The Wannier threshold law for double escape

Two electrons leave an ion with a small total kinetic energy E. We derive how the cross section σ for this double escape vanishes as E → 0, how the electrons share the energy, and how closely the angle θ₁₂ between their directions approaches π.

1. Conventions and premises

We use atomic units, with lengths in Bohr radii a₀ and energies in hartrees. A dot denotes a time derivative. Z is the charge of the ion left behind, a positive integer; in double photoionisation of a neutral atom Z = 2. The energy is zero when the ion and both electrons are at rest infinitely far apart, so E > 0 is the photon energy minus the double ionisation energy.

Let r₁ and r₂ be the position vectors of the electrons relative to the ion, and define the vectors

Q = (r₁ − r₂)/2,  D = (r₁ + r₂)/2,

with r = |Q|. The configurations with D = 0, that is r₁ = −r₂, form the Wannier ridge. On it each electron is at distance r from the ion. There are three premises.

(i) The ion is a fixed point charge and the electrons are nonrelativistic. Outside a reaction zone bounded by r = r₀, with r₀ independent of E, they move classically with the energy

H = (|ṙ₁|² + |ṙ₂|²)/2 + V,  V = −Z/|r₁| − Z/|r₂| + 1/|r₁ − r₂|.  (1)

(ii) Near threshold, double escape is fed by trajectories that cross r = r₀ outward and close to the ridge. Their deviations from radial motion along the ridge are treated to first order, except that a deviation which grows relative to r is followed with the full equations once it ceases to be small. An electron that turns back towards the ion counts as recaptured.

(iii) The reaction zone enters through the flux that it sends across r = r₀. The density of this flux in the positions and velocities is bounded and continuous, and it has a limit as E → 0. Integrated over the other variables, it does not vanish where the amplitude of the growing deviation is zero.

2. Motion near the ridge

Since r₁ = D + Q and r₂ = D − Q, equation (1) becomes

H = |Q̇|² + |Ḋ|² + V,  V = −Z/|Q + D| − Z/|Q − D| + 1/(2r).  (2)

Each of the coordinates Q and D therefore has mass 2. Split D into a component x along Q and a two-component vector y perpendicular to Q. In the Legendre expansions of 1/|Q + D| and 1/|Q − D| the odd orders cancel and the even orders add:

1/|Q + D| + 1/|Q − D| = 2/r + (2x² − |y|²)/r³ + O(|D|⁴/r⁵).

To second order in D the potential is then

V = −2ζ/r − Z(2x² − |y|²)/r³,  ζ = Z − 1/4.  (3)

At fixed r the ridge is a maximum of V in x and a minimum in y. There is no term linear in D, so a motion that starts with D = 0 and Ḋ = 0 stays on the ridge. If it is radial, along a fixed unit vector n, it obeys

r̈ = −ζ/r²,  ṙ² = E + 2ζ/r.  (4)

Each electron then moves as if attracted by the screened charge ζ.

Now perturb this motion by writing Q = rn + u and D = xn + y, with u and y perpendicular to n. Referring x and y to n instead of Q changes them in second order. A first-order change of Q along n amounts to a change of E or of the origin of time, and is absorbed in r(t). By (3), Newton's equation for Q is Q̈ = −ζQ/r³ up to terms of second order in D. Its transverse part and the equations for D give

ẍ = 2Zx/r³,  ÿ = −Zy/r³,  ü = −ζu/r³.  (5)

All three have the form χ̈ = 2ζkχ/r³, with

k = Z/ζ for x,  k = −Z/(2ζ) for y,  k = −1/2 for u.

3. Solution of the linear equations

Because r increases monotonically, it can replace time. The chain rule and (4) give

χ̈ = (E + 2ζ/r) d²χ/dr² − (ζ/r²) dχ/dr.

Introduce the radius at which the potential energy on the ridge has magnitude E, and measure r in that unit:

r_c = 2ζ/E,  s = r/r_c.  (6)

Multiplying the equation of motion by r³/(2ζ), and denoting derivatives with respect to s by primes, we find

s²(1 + s)χ″ − (s/2)χ′ − kχ = 0.  (7)

The region s ≪ 1, where the Coulomb energy dominates E, is called the Coulomb zone. For s ≫ 1 the speed ṙ approaches √E.

Insert the series χ = Σ cⱼ s^(λ+j), with j = 0, 1, 2, … and c₀ = 1. The lowest power of s gives

λ² − (3/2)λ − k = 0,  λ = [3 ± √(9 + 16k)]/4.  (8)

The higher powers give

[(λ + j + 1)(λ + j − 1/2) − k] cⱼ₊₁ = −(λ + j)(λ + j − 1) cⱼ.

When k is eliminated with (8), the square bracket reduces to (j + 1)(j + 2λ − 1/2). This is the recurrence of the Gauss hypergeometric series F, so each root λ gives a solution

φ_λ(s) = s^λ F(λ, λ − 1; 2λ − 1/2; −s).  (9)

In the Coulomb zone φ_λ is the power s^λ. To continue it to large s we apply Pfaff's transformation,

φ_λ(s) = s^λ (1 + s)^(1−λ) F(λ − 1/2, λ − 1; 2λ − 1/2; s/(1 + s)).

As s → ∞ the argument tends to 1. Gauss's theorem states that F(α, β; c; 1) = Γ(c)Γ(c − α − β)/[Γ(c − α)Γ(c − β)] if Re(c − α − β) > 0. Here c − α − β = 1, and therefore

φ_λ(s)/s → G(λ) = Γ(2λ − 1/2)/[Γ(λ)Γ(λ + 1/2)].  (10)

These steps require that c = 2λ − 1/2 not be zero or a negative integer, which we check next for each mode.

4. The modes

The shape of the configuration is described by the ratios χ/r, which vary as r^(λ−1) in the Coulomb zone. A mode thus grows relative to r if Re λ > 1 and decays if Re λ < 1.

For x, we have 9 + 16k = 9 + 64Z/(4Z − 1) = (100Z − 9)/(4Z − 1). The two roots are λ = 1 + m and λ = 1/2 − m, where

m = (1/4)[√((100Z − 9)/(4Z − 1)) − 1].  (11)

The radicand equals 25 + 16/(4Z − 1), so for Z ≥ 1 its square root lies between 5 and 6. Hence m > 1, and m falls to 1 as Z → ∞. The first mode grows, with x/r ∝ r^m, and the second decays, with x/r ∝ r^(−m−1/2). The parameter c is positive for the first and lies between −2 and −3/2 for the second.

For y, we have 9 + 16k = 9 − 32Z/(4Z − 1), so

λ = 3/4 ± (1/4)√((4Z − 9)/(4Z − 1)).  (12)

The square root is imaginary for Z < 9/4, and it is real and less than 1 for Z > 9/4. In both cases 1/2 < Re λ < 1. These modes decay, and Re c > 0.

For u, the roots are λ = 1 and λ = 1/2, both with c > 0. The first is a fixed rotation of the axis n. The second carries orbital angular momentum and decays, with u/r ∝ r^(−1/2). Among all the modes, then, there is a single growing one.

Put s₀ = r₀/r_c = r₀E/(2ζ), which tends to zero with E. We define the amplitude h of a mode by

χ = h r₀ s₀^(−λ) φ_λ(s),  or equivalently  χ/r_c = h s₀^(1−λ) φ_λ(s).  (13)

In the Coulomb zone this reads χ = h r₀ (r/r₀)^λ, so h is the relative deviation with which the mode leaves the reaction zone. Call the amplitudes of the growing and decaying x modes a and b. For E → 0 the data at r₀ are

x/r₀ = a + b,  dx/dr = (1 + m)a + (1/2 − m)b.

This linear map is independent of E, and its determinant −(2m + 1/2) is not zero. The same holds for y and u, whose roots are also distinct for integer Z. Premise (iii) therefore carries over from positions and velocities to amplitudes.

Let f(a) da be the outgoing flux with growing amplitude between a and a + da, integrated over all other amplitudes and divided by the incident photon flux. By (iii), f is bounded and continuous, and its limit for E → 0 has f(0) > 0.

It remains to connect the modes with the final state. To first order the electrons have speeds ṙ + ẋ and ṙ − ẋ, so their final energies differ by ε₁ − ε₂ = 2ṙẋ. At late times ṙ² → E and ẋ/ṙ → x/r. The unit vectors along r₁ and r₂ are n + (y + u)/r and −n + (y − u)/r. Their sum is 2y/r, and its length is 2 sin(γ/2) ≈ γ, where γ = π − θ₁₂. The sharing parameter w and the angle γ are thus

w = (ε₁ − ε₂)/E = 2 lim x/r,  γ = 2 lim |y|/r,  (14)

with the limits taken as r → ∞. Neither depends on u.

5. Scaling and the threshold law

Double escape requires both final energies to be positive, that is |w| < 1. The edges of this range lie beyond the linear equations, so we use a property of the full ones.

Measure lengths in units of r_c, velocities in units of √E and times in units of r_c/√E. The potential (1) is homogeneous of degree −1, so it equals 1/r_c = E/(2ζ) times the same function of the scaled positions. The equation H = E becomes

(scaled kinetic energy) + V(scaled positions)/(2ζ) = 1.

Neither this equation nor the scaled equations of motion contain E. The energy enters through the starting point s₀ and through the scaled amplitudes h s₀^(1−λ) of (13). For the two x modes these are

A = a s₀^(−m),  B = b s₀^(m+1/2).

Let E → 0 at fixed A. The scaled amplitude of each decaying mode vanishes, because Re(1 − λ) > 0, and the rotation of the axis has no effect on the energies. What remains is a family of collinear trajectories, with the electrons on opposite sides of the ion. It is labelled by the single number A through x/r → A s^m as s → 0. Whether both electrons escape is decided by A, with no further dependence on E. We call the set of values of A for which they do the escape set, and show that its total length Λ is neither zero nor infinite.

For small |A| the ratio x/r stays small along the whole trajectory. Equations (10), (13) and (14) then give

w = 2G₊A,  G₊ = G(1 + m) > 0.  (15)

Both final energies are close to E/2, and both electrons escape. The escape set contains an interval around A = 0, so Λ > 0.

For large |A| it is enough to take A > 0, since exchanging the electrons reverses the sign of A. On the line the potential (2) is V = −Z/(r + x) − Z/(r − x) + 1/(2r), and without any expansion

ẍ = −(1/2) ∂V/∂x = 2Zrx/(r² − x²)².  (16)

Both x and ẋ start positive, so ẋ keeps increasing while the electrons move outward. If both escape, their final speeds satisfy v₁² + v₂² = 2E, and the final value of ẋ is (v₁ − v₂)/2 ≤ √(E/2). On an escaping trajectory ẋ can therefore at no time exceed √(E/2).

Now fix a small number η, and take A so large that x/r reaches η within the Coulomb zone, at s = (η/A)^(1/m). There ṙ = √(E/s), and

ẋ = (1 + m)ηṙ = (1 + m)η (A/η)^(1/(2m)) √E.

For sufficiently large A this exceeds √(E/2), so one electron is recaptured. The escape set is bounded, and Λ is finite. It is a number fixed by Z.

The cross section is the flux carried by the escaping trajectories. Changing variable from a to A gives

σ = ∫ f(a) da = s₀^m ∫ f(s₀^m A) dA,  (17)

where the last integral runs over the escape set. Since this set is bounded and f is continuous, the integrand tends uniformly to f(0) as s₀ → 0. Hence

σ → f(0) Λ [r₀E/(2ζ)]^m ∝ E^m.  (18)

This is the Wannier threshold law, with m given by (11). It holds under premises (i) to (iii) in the limit E → 0. For Z = 1, 2 and 3 the exponent is m = 1.127, 1.056 and 1.036.

The exponent measures the amplification of x/r across the Coulomb zone. The zone extends to r_c ∝ 1/E and amplifies an initial asymmetry by (r_c/r₀)^m, so the window of asymmetries that permit double escape narrows as E^m.

The result does not depend on where in the Coulomb zone the boundary r₀ is placed. Moving it multiplies a by the mth power of the ratio of the radii. Conservation of the flux f da divides f(0) by the same factor, leaving f(0)r₀^m unchanged.

6. Energy sharing

On the limiting family, w is a function of A that does not contain E. Equation (17) then gives

dσ/dw = f(0) s₀^m |dA/dw|,  (19)

summed over the values of A that yield the same w. The shape of the distribution in w is therefore independent of E. Exchange of the electrons reverses both A and w, so the distribution is even in w.

Because ẋ keeps growing according to (16), small |w| comes from small |A|, where (15) applies. With ε₁ = E(1 + w)/2 and dA/dw = 1/(2G₊),

dσ/dε₁ = f(0) s₀^m/(G₊E) ∝ E^(m−1).  (20)

In the linear approximation the energy sharing is flat: the right side does not contain ε₁. By the symmetry in w, the nonlinear terms cannot add a slope at equal sharing.

Any curvature of the distribution is due to the repulsion between the electrons. To see this, drop the last term of V in (1). Then ζ = Z and k = 1 for x, so m = 1 and G₊ = G(2) = 5/2. Each electron now conserves its own energy, and so the difference

ε₁ − ε₂ = 2ṙẋ + Z/(r − x) − Z/(r + x)

can be evaluated at s → 0, where x = Ars, ẋ = 2Asṙ and ṙ² = 2Z/r. The first term contributes 8ZA/r_c and the other two together 2ZA/r_c. With r_c = 2Z/E this gives w = 5A for every A, in agreement with (15).

Without repulsion the distribution is thus flat over the whole range 0 < ε₁ < E, and σ ∝ E. The repulsion, whose strength relative to the attraction is proportional to 1/Z, is responsible for the excess of m over 1 as well.

7. Angular correlation

For Z = 1 and Z = 2 the roots (12) are complex:

λ = 3/4 ± iν,  ν = (1/4)√((9 − 4Z)/(4Z − 1)).

Take the upper sign and write the real solution as y = r₀ Re[C s₀^(−λ) φ_λ(s)], where the amplitude C is a complex two-component vector. Define G⊥ = G(3/4 + iν). For nearly equal sharing, (10) and (14) give

γ = 2|G⊥| s₀^(1/4) |Re(C e^(iΦ))|,  Φ = arg G⊥ − ν ln s₀.  (21)

Let angle brackets denote the average over the flux at a = 0. Applying (Re z)² = (|z|² + Re z²)/2 to each component, we obtain

⟨γ²⟩ = 2|G⊥|² s₀^(1/2) [⟨C*·C⟩ + Re(⟨C·C⟩ e^(2iΦ))].  (22)

The square bracket is at most 2⟨C*·C⟩ and is periodic in ln E with period π/ν. The width about θ₁₂ = π is therefore E^(1/4) times a bounded periodic function of ln E. If the overall phase of C is uniformly distributed, ⟨C·C⟩ vanishes and the periodic factor is constant. Writing C_rms² = ⟨C*·C⟩, we then have

γ_rms = √2 |G⊥| C_rms [r₀E/(2ζ)]^(1/4).  (23)

For Z ≥ 3 the roots (12) are real, and the larger one dominates as s₀ → 0. The width then scales as E^p, with

p = 1 − λ = (1/4)[1 − √((4Z − 9)/(4Z − 1))],

which is 0.119 for Z = 3. The electrons emerge back to back at threshold for each Z, but the exponent 1/4 requires Z < 9/4.

8. Double photoionisation of Be and Mg

We model either atom as two electrons, initially in a ¹S state, outside a structureless core of charge Z = 2. Absorption of one photon in the dipole approximation, with no spin-dependent forces, leads to a ¹P° state. We first check that this symmetry is compatible with premise (iii).

The spatial wave function of a singlet is even under exchange, Q → −Q. Odd parity makes it odd under reversal of Q and D together. It is therefore odd in D and vanishes on the ridge itself. For a polarisation vector e, the terms of first order in D with this symmetry are (e·n)x and e·y, each multiplied by a function of r. The second does not vanish at x = 0. Since f includes an integration over the transverse amplitudes, the symmetry does not force f(0) to vanish. The node constrains the distribution of C, which does not enter the exponent in (18).

For this value of Z the formulas above give

ζ = 1.75,  m = 1.056,  G₊ = 2.66,  ν = 0.0945,  |G⊥| = 0.889.

For the reaction zone we assume the model parameters r₀ = 10 a₀ and C_rms = 0.2, with a uniformly distributed phase of C. To show the narrowing of the window we use the amplitude at which (15) gives w = 0.1, namely a_w = w s₀^m/(2G₊). The table evaluates the limiting laws (18), (20) and (23) at three energies, with the flux density from the reaction zone held at its limit for E → 0. Cross sections are given relative to their values at the lowest energy.

E (meV) | 2 | 20 | 200
r_c (a₀) | 4.76 × 10⁴ | 4760 | 476
s₀ | 2.10 × 10⁻⁴ | 0.00210 | 0.0210
a_w | 2.46 × 10⁻⁶ | 2.80 × 10⁻⁵ | 3.19 × 10⁻⁴
σ, relative | 1 | 11.4 | 129
dσ/dε₁ at equal sharing, relative | 1 | 1.14 | 1.29
γ_rms (degrees) | 1.73 | 3.08 | 5.49

At all three energies s₀ is below 1/40, so the reaction zone lies well inside the Coulomb zone. The entries for s₀, a_w and γ_rms rest on the assumed parameters and belong to the model. The relative cross sections do not contain them, because f(0), Λ and r₀ cancel in the ratios.

The scaled radius s runs in the figure through the Coulomb zone and beyond, and the curves show |φ_λ(s)|/s from (9), the size of a mode relative to r, for Z = 2. The growing x mode rises as s^m and levels off at G₊ = 2.66, while the modulus of the complex y mode falls as s^(−1/4) and levels off at |G⊥| = 0.889. Lowering E from 200 meV to 2 meV at r₀ = 10 a₀ moves the starting point s₀ from the right vertical line to the left one, so an initial asymmetry is amplified more and an initial deviation from θ₁₂ = π is reduced more.

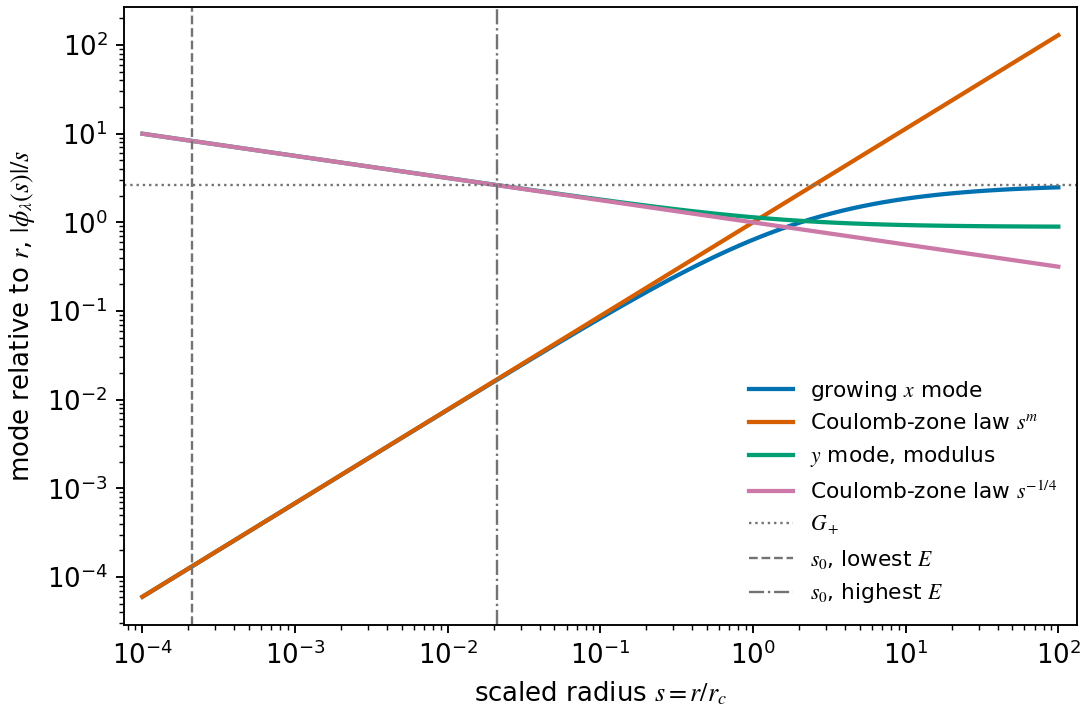

Within the premises, Be and Mg can differ in the prefactor of (18) but share its exponent. In the limiting laws, raising E from 2 meV to 200 meV multiplies the cross section (18) by 129, against 100 for electrons that do not repel each other. Over the same range the differential cross section (20) at equal sharing rises by a factor of 1.29, and the model's angular width (23) about θ₁₂ = π by a factor of 3.16.